# Symmetry blocking of the closed-shell Fock matrix

**1. At "closed shell": the objects and the premises.**

Take $2n$ electrons, fixed nuclei and a spin-free nonrelativistic Hamiltonian, in atomic units. The basis is a finite set of linearly independent functions $\chi_\mu$ of finite kinetic energy. Each of $n$ orthonormal orbitals $\psi_k=\sum_\mu\chi_\mu C_{\mu k}$ holds two electrons. With $\hat h=-\tfrac12\nabla^2-\sum_A Z_A/|\mathbf r-\mathbf r_A|$, define

$$S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\qquad h_{\mu\nu}=\langle\chi_\mu|\hat h|\chi_\nu\rangle,$$

$$(\mu\nu|\lambda\sigma)=\iint\frac{\chi_\mu^*(\mathbf r)\chi_\nu(\mathbf r)\,\chi_\lambda^*(\mathbf r')\chi_\sigma(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

Orthonormality reads $C^\dagger SC=1$, and the density matrix is $P=2CC^\dagger$. The Fock matrix is

$$F[P]=h+V[P],\qquad V[P]_{\mu\nu}=\sum_{\lambda\sigma}P_{\sigma\lambda}\left[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\sigma|\lambda\nu)\right].\tag{1}$$

This defines $V$ as a linear function of any Hermitian matrix $P$. Let $G$ be a finite group of orthogonal transformations $R$ of space. There are three premises.

- **(A)** Every $R$ carries each nucleus onto a nucleus of the same charge.
- **(B)** Every $R$ carries the span of the basis into itself.
- **(C)** Every $R$ carries the span of the occupied orbitals into itself.

The orbitals are not required to be self-consistent.

**2. At "the matrix $D(R)$": what it preserves.**

Let $R$ act on functions by $(\hat Rf)(\mathbf r)=f(R^{-1}\mathbf r)$. The inverse in the argument makes the operators multiply in the same order as the transformations. Since $|\det R|=1$, a change of integration variable shows that $\hat R$ preserves scalar products. By (B),

$$\hat R\chi_\nu=\sum_\mu\chi_\mu D_{\mu\nu}(R).$$

Linear independence makes these coefficients unique, so $D(RR')=D(R)D(R')$. A function with coefficient column $c$ goes into the function with column $Dc$.

The Laplacian is unchanged by an orthogonal transformation, and by (A) the terms of the nuclear potential are permuted among themselves. Hence $\hat R$ commutes with $\hat h$. Expanding $\langle\hat R\chi_\mu|\hat R\chi_\nu\rangle$ and $\langle\hat R\chi_\mu|\hat h|\hat R\chi_\nu\rangle$ gives

$$D^\dagger SD=S,\qquad D^\dagger hD=h.\tag{2}$$

The first relation says $D^\dagger=SD^{-1}S^{-1}$. Unitarity of $D$ is therefore equivalent to $DS=SD$, which has not been assumed.

**3. At "the occupied space is invariant": the orbitals may mix.**

Premise (C) says that each transformed occupied orbital is a combination of occupied orbitals: $DC=CQ$, with an $n\times n$ matrix $Q(R)$. By (2),

$$Q^\dagger Q=Q^\dagger C^\dagger SCQ=C^\dagger D^\dagger SDC=1.$$

Because $Q$ is square, $QQ^\dagger=1$ as well. Then $2(DC)(DC)^\dagger=2CQQ^\dagger C^\dagger$ becomes

$$DPD^\dagger=P.\tag{3}$$

The dagger stands on the right here and on the left in (2), because $P$ is built from coefficients and $S$ and $h$ from basis functions.

Conversely, multiply (3) on the right by $SDC$. The left side becomes $DPSC=2DC$ and the right side becomes $2C(C^\dagger SDC)$. Thus $DC$ has the form $CQ$, and (3) is equivalent to (C).

**4. At "the Fock matrix has the same symmetry": the two-electron step.**

Introduce the kernel $\gamma(\mathbf r,\mathbf r')=\sum_{\lambda\sigma}P_{\sigma\lambda}\chi_\sigma(\mathbf r)\chi_\lambda^*(\mathbf r')$. Equation (1) becomes

$$V[P]_{\mu\nu}=\iint\frac{\chi_\mu^*(\mathbf r)\left[\gamma(\mathbf r',\mathbf r')\chi_\nu(\mathbf r)-\tfrac12\gamma(\mathbf r,\mathbf r')\chi_\nu(\mathbf r')\right]}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

Replacing $P$ by $DPD^\dagger$ replaces the kernel by $\gamma(R^{-1}\mathbf r,R^{-1}\mathbf r')$. Placing the resulting matrix between $D^\dagger$ and $D$ replaces $\chi_\mu$ and $\chi_\nu$ by $\hat R\chi_\mu$ and $\hat R\chi_\nu$. Every function in the numerator then has the argument $R^{-1}\mathbf r$ or $R^{-1}\mathbf r'$. Taking these as integration variables changes neither the volume elements nor the distance, so

$$D^\dagger\,V[DPD^\dagger]\,D=V[P]\tag{4}$$

for every Hermitian $P$. Equation (4) connects the fields of two densities, the original and the transformed one. Premise (C), in the form (3), makes these densities equal. Adding $h$ from (2) gives

$$D(R)^\dagger F\,D(R)=F\qquad\text{for all }R\text{ in }G.\tag{5}$$

**5. At "symmetry-adapted functions": two conventions.**

By Maschke's theorem, a representation of a finite group over the complex numbers is a direct sum of irreducible ones. Each of these is equivalent to a unitary representation. For each inequivalent irreducible representation $\Gamma$, of dimension $\ell_\Gamma$, fix one set of unitary matrices $\Gamma(R)$. If $\Gamma$ occurs $m_\Gamma$ times in $D$, use that same set for every copy. There is then an invertible matrix $U$ whose columns give functions $\phi_{\Gamma ai}$ with

$$\hat R\,\phi_{\Gamma ai}=\sum_j\phi_{\Gamma aj}\,\Gamma_{ji}(R).$$

The index $a=1,\dots,m_\Gamma$ labels the copy, and $i=1,\dots,\ell_\Gamma$ labels the row. Different copies need not be orthogonal.

In the new basis the coefficients are $U^{-1}C$, so

$$\tilde D=U^{-1}DU,\quad\tilde S=U^\dagger SU,\quad\tilde F=U^\dagger FU,\quad\tilde P=U^{-1}P(U^{-1})^\dagger.$$

Substitution shows that (2), (3) and (5) keep their form. The matrix $\tilde D$ is a direct sum of the unitary $\Gamma(R)$, so $\tilde D^\dagger=\tilde D^{-1}$. Both placements of the dagger now reduce to one commutation rule:

$$\tilde D(R)\,\tilde M=\tilde M\,\tilde D(R),\qquad M=F,\ S,\ P.\tag{6}$$

**6. At "by Schur's lemma": why the blocks repeat.**

Let $B$ be the $\ell_\Gamma\times\ell_{\Gamma'}$ part of $\tilde M$ that joins copy $a$ of $\Gamma$ to copy $b$ of $\Gamma'$. Equation (6) gives $\Gamma(R)B=B\,\Gamma'(R)$ for all $R$. By Schur's lemma, $B=0$ if the two irreducible representations are inequivalent. If they are the same set of complex irreducible matrices, $B$ is a multiple of the unit matrix. Calling that multiple $M^\Gamma_{ab}$,

$$\boxed{\tilde M_{\Gamma ai,\,\Gamma'bj}=\delta_{\Gamma\Gamma'}\,\delta_{ij}\,M^\Gamma_{ab},\qquad M=F,\ S,\ P.}\tag{7}$$

Order the functions by representation, then by row, then by copy. Each matrix then consists of one $m_\Gamma\times m_\Gamma$ block for each $\Gamma$, repeated identically $\ell_\Gamma$ times. For $S$ this follows from (B); for $P$ and $F$ the derivation used (C) too.

The convention of common matrices enters the word "identically". Reversing the sign of a single $\phi_{\Gamma ai}$ would reverse its off-diagonal elements in the block of row $i$ and leave the other rows unchanged.

**7. At "solve each block separately": the filling must match.**

By (7), the Roothaan equations $Fc=\varepsilon Sc$ separate into

$$F^\Gamma c^\Gamma=\varepsilon\,S^\Gamma c^\Gamma.$$

Each solution yields $\ell_\Gamma$ orbitals $\sum_a c^\Gamma_a\phi_{\Gamma ai}$ of equal energy, which transform among themselves by $\Gamma(R)$. If every chosen solution is filled in all its rows, the new occupied space satisfies (C), and the next Fock matrix is blocked again. Conversely, an invariant occupied space carries a representation of $G$. The number of its orbitals that belong to $\Gamma$ is therefore a multiple of $\ell_\Gamma$.

**8. At "singlet O₂ with one real $\pi^*$ orbital filled": premise (C) fails.**

Put the nuclei on the $z$ axis at $\pm r_0/2$. Take $G=D_{4h}$, with the fourfold axis along $z$ and the planes $xz$ and $yz$ as the mirrors $\sigma_v$. Choose a real, linearly independent basis of normalised functions:

- five orthonormal, axially symmetric $\sigma$ orbitals of definite parity;
- a bonding $\pi$ pair, belonging to $E_u$;
- an antibonding pair $\pi_x^*,\pi_y^*$, belonging to $E_g$ and written $x,y$ in subscripts and integrals;
- an axially symmetric function $s$ of species $A_{1g}$, and a function $d$ of type $x^2-y^2$ and species $B_{1g}$.

Premises (A) and (B) hold. Prescribe the density by putting fourteen electrons into the $\sigma$ orbitals and the bonding pair, and the last two into $\pi_x^*$. The first seven orbitals span an invariant space, with density matrix $P_0$. A quarter turn about $z$ sends $\pi_x^*\to\pi_y^*$, $\pi_y^*\to-\pi_x^*$, $s\to s$ and $d\to-d$. It takes an occupied orbital into an empty one, which violates (C).

With $c_x,c_y$ the coefficient columns of the antibonding pair, write

$$P=\bar P+\Delta,\qquad\bar P=P_0+c_xc_x^\dagger+c_yc_y^\dagger,\qquad\Delta=c_xc_x^\dagger-c_yc_y^\dagger.$$

The pair transforms by orthogonal $2\times2$ matrices, so $\bar P$ satisfies (3). Since (4) holds for any Hermitian matrix, $F[\bar P]$ obeys (5) and (7). Every departure of $F=F[\bar P]+V[\Delta]$ from the block form therefore lies in $V[\Delta]$, which contains neither $h$ nor $P_0$.

The quarter turn reverses the sign of $\Delta$. By (4), $D^\dagger V[\Delta]D=-V[\Delta]$, and hence $V[\Delta]_{yy}=-V[\Delta]_{xx}$. Define $J_{xx}=(xx|xx)$, $J_{xy}=(xx|yy)$ and $K_{xy}=(xy|xy)$. Equation (1) gives $V[\Delta]_{xx}=\tfrac12J_{xx}-J_{xy}+\tfrac12K_{xy}$, so

$$F_{yy}-F_{xx}=2J_{xy}-J_{xx}-K_{xy}.\tag{8}$$

The same turn gives $(sd|yy)=-(sd|xx)$ and $(sy|yd)=-(sx|xd)$. The two terms of $\Delta$ thus contribute equally to the element between $s$ and $d$:

$$F_{sd}=2(sd|xx)-(sx|xd).\tag{9}$$

The block form (7) would require both (8) and (9) to vanish.

**9. At "evaluate the integrals": a Gaussian model.**

Assume Gaussians with one common exponent $\alpha$. Measure lengths in units of $\alpha^{-1/2}$, which gives each repulsion integral a factor $\sqrt\alpha$. Put $L=r_0\sqrt\alpha$, $\eta=e^{-L^2/2}$, $X=2x$, $Y=2y$ and

$$f(x)=(2/\pi)^{1/4}e^{-x^2},\qquad g(z)=\frac{f(z-L/2)-f(z+L/2)}{\sqrt{2(1-\eta)}}.$$

The four normalised functions in (8) and (9) are taken as

$$\pi_x^*=Xf(x)f(y)g(z),\qquad\pi_y^*=Yf(x)f(y)g(z),$$

$$s=f(x)f(y)f(z),\qquad d=\tfrac12(X^2-Y^2)\,s.$$

With $w=f^2$, completing the squares gives

$$g^2=\frac{w(z-L/2)+w(z+L/2)-2\eta\,w(z)}{2(1-\eta)},\qquad fg=\frac{\eta^{1/4}\left[w(z-L/4)-w(z+L/4)\right]}{\sqrt{2(1-\eta)}}.$$

Insert $1/r_{12}=(2/\sqrt\pi)\int_0^\infty e^{-t^2r_{12}^2}\,dt$ and set $t^2=u^2/(1-u^2)$. Each Cartesian direction then involves the integral

$$\iint w(x_1-p)\,w(x_2-q)\,e^{-t^2(x_1-x_2)^2}dx_1\,dx_2=\sqrt{1-u^2}\;e^{-u^2(p-q)^2},\tag{10}$$

which follows because, under the two weights $w$, the difference $x_1-x_2$ is normally distributed with mean $p-q$ and variance $\tfrac12$. The three square roots cancel the factor in $dt=(1-u^2)^{-3/2}du$.

In the transverse directions $p=q=0$. Under the normalised integrand of (10), the sum $x_1+x_2$ and the difference $x_1-x_2$ are independent, with variances $\tfrac12$ and $\tfrac12(1-u^2)$. Therefore

$$v\equiv\langle X_1^2\rangle=1-\tfrac12u^2,\qquad\kappa\equiv\langle X_1X_2\rangle=\tfrac12u^2.$$

Isserlis' theorem for Gaussian moments gives $\langle X_1^2X_2^2\rangle=v^2+2\kappa^2$ and $\langle X_1X_2^3\rangle=3v\kappa$. The $Y$ variables have the same moments and are independent of the $X$ variables. The two averages that contain $d$ are thus

$$\tfrac12\langle(X_1^2-Y_1^2)X_2^2\rangle=\kappa^2,\qquad\tfrac12\langle X_1X_2(X_2^2-Y_2^2)\rangle=v\kappa.$$

Along the axis, apply (10) term by term to the pairs $(g^2,g^2)$, $(w,g^2)$ and $(fg,fg)$. With $E=e^{-u^2L^2/4}$, the respective factors are

$$\Lambda_1=\frac{1+E^4-4\eta E+2\eta^2}{2(1-\eta)^2},\qquad\Lambda_2=\frac{E-\eta}{1-\eta},\qquad\Lambda_3=\frac{\sqrt\eta\,(1-E)}{1-\eta}.$$

Each repulsion integral now equals $2\sqrt{\alpha/\pi}\int_0^1T\Lambda\,du$, where $T$ is its transverse average and $\Lambda$ its axial factor.

**10. At "the blocking fails": the numbers.**

Assume a separation $r_0$ of 2.3 bohr and an exponent $\alpha$ of 0.5 bohr⁻². The following values belong to this model, with the density prescribed in comment 8.

| Integral | $T$ | $\Lambda$ | Value (hartree) |
|---|---|---|---|
| $J_{xx}$ | $v^2+2\kappa^2$ | $\Lambda_1$ | 0.5015 |
| $J_{xy}$ | $v^2$ | $\Lambda_1$ | 0.4532 |
| $K_{xy}$ | $\kappa^2$ | $\Lambda_1$ | 0.0241 |
| $(sd\vert xx)$ | $\kappa^2$ | $\Lambda_2$ | 0.0198 |
| $(sx\vert xd)$ | $v\kappa$ | $\Lambda_3$ | 0.0193 |

The first three rows show that $J_{xx}=J_{xy}+2K_{xy}$, so (8) becomes $F_{yy}-F_{xx}=J_{xy}-3K_{xy}$. The diagonal element of the empty row exceeds that of the filled row by 0.381 hartree, or 10.4 eV. The two rows of $E_g$ no longer share one block.

Equation (9) gives $F_{sd}$ as 0.0202 hartree, or 0.551 eV. The different representations $A_{1g}$ and $B_{1g}$ are coupled.

The overlap matrix keeps its block form, with $S_{xx}=S_{yy}=1$ and $S_{sd}=0$. The density matrix loses it, with $P_{xx}=2$ and $P_{yy}=0$.

The subgroup $D_{2h}$ generated by the three coordinate mirrors sends $\pi_x^*$ to $\pm\pi_x^*$, so (C) and (7) hold for that subgroup. In it, $\pi_x^*$ and $\pi_y^*$ belong to the different species $B_{2g}$ and $B_{3g}$, while $s$ and $d$ both belong to $A_g$. The splitting of 10.4 eV and the coupling of 0.551 eV thus violate the block form of $D_{4h}$ and conform to that of $D_{2h}$, which leaves the occupied space invariant.

The block form of $D_{4h}$ would require both (8) and (9) to vanish; the figure shows them on a logarithmic scale against the separation $r_0$, for the same prescribed filling and with $\alpha$ held at 0.5 bohr⁻². As the nuclei move apart, the splitting $F_{yy}-F_{xx}$ falls only slightly, while the much smaller coupling $F_{sd}$ falls by a larger factor. Neither vanishes in the range shown, so the failure of the blocking is not peculiar to the marked separation of 2.3 bohr.

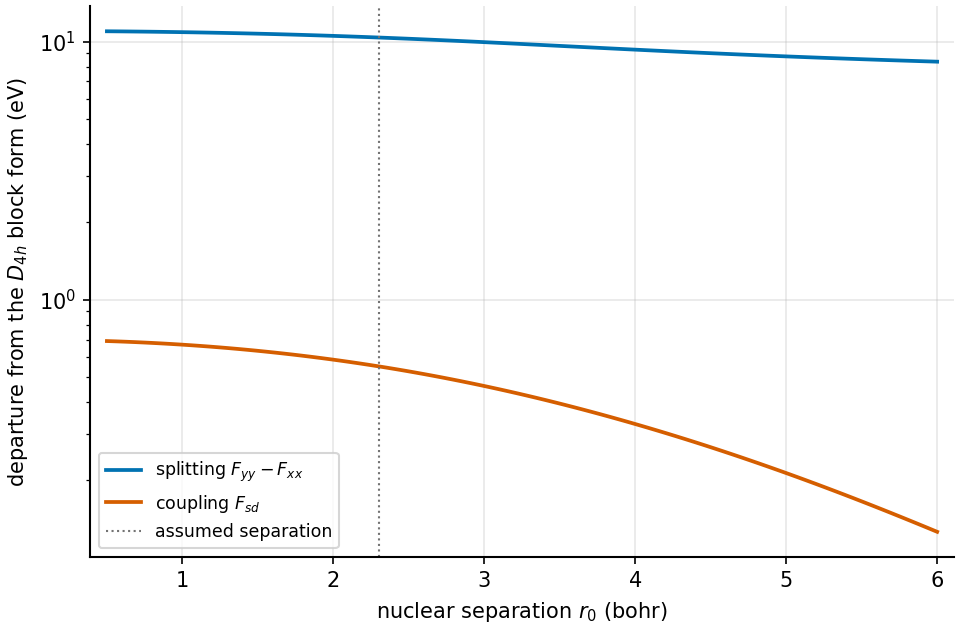

